Atoms on a flat terrace occupy the sites of a square lattice and gain a bond energy $\phi$ for each pair of nearest neighbours. An island must reach a critical size before further growth can carry it downhill in energy. The driving force $D$ is the energy gained per atom, before edge costs, when atoms join the layer. The figure shows a zero-temperature model with round parameter values: the work is an energy, while the size is found by counting atoms. The continuum estimate treats the island as a square whose side can vary smoothly.

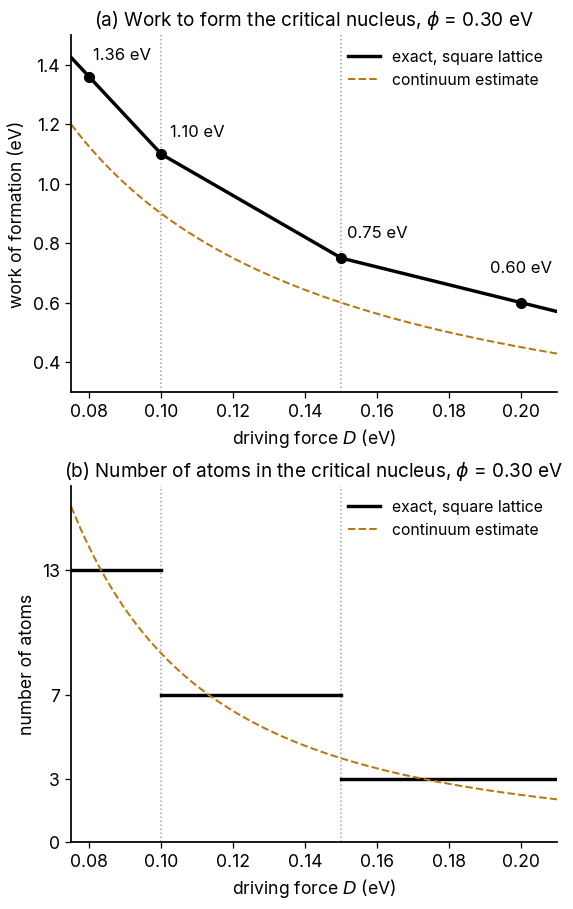

**Exercise**

1. Cover panel (b). From the marked points in panel (a), find how steeply the black line falls on each of its three straight stretches. Then uncover panel (b). What does the steepness measure, and why?
2. Between the two dotted lines, at what driving force does the continuum estimate of the work lie furthest below the exact result? The gap in panel (a) changes too slowly near its maximum to fix the place well by eye. Use panel (b) to locate it.

**Solution**

**1.** The marked points give, from left to right,

$$
\frac{1.36-1.10}{0.10-0.08}=13,\qquad
\frac{1.10-0.75}{0.15-0.10}=7,\qquad
\frac{0.75-0.60}{0.20-0.15}=3 .
$$

These are the heights of the black plateaus in panel (b). The steepness is the number of atoms in the critical nucleus.

For a given island of $n$ atoms, the work is

$$
W=E_{\text{edge}}-nD .
$$

The edge energy $E_{\text{edge}}$ depends on the missing bonds, not on $D$. Raising $D$ therefore lowers the work by $n$ times the increase. At a dotted line, two critical sizes require equal work, so the black line bends without jumping while the atom count changes abruptly.

**2.** The dashed curves obey the same relation. The continuum work is $W_c=\phi^2/D$, so

$$
-\frac{dW_c}{dD}=\frac{\phi^2}{D^2}=n_c ,
$$

which is the continuum size. The gap in panel (a) therefore changes at the rate

$$
\frac{d(W-W_c)}{dD}=n_c-n .
$$

Follow the dashed curve in panel (b) across the middle plateau. To the left of the crossing, $n_c>n$ and the gap widens; to the right, $n_c<n$ and it narrows. The largest gap lies at the crossing, near $D=0.11$ eV.

At that driving force the continuum estimate gives the right number of atoms, yet its error in the work is the largest in the interval. Equal sizes mean equal slopes in panel (a), not equal heights. A size deduced from how the barrier responds to driving force can thus be right even when the barrier itself is off by the gap you see there.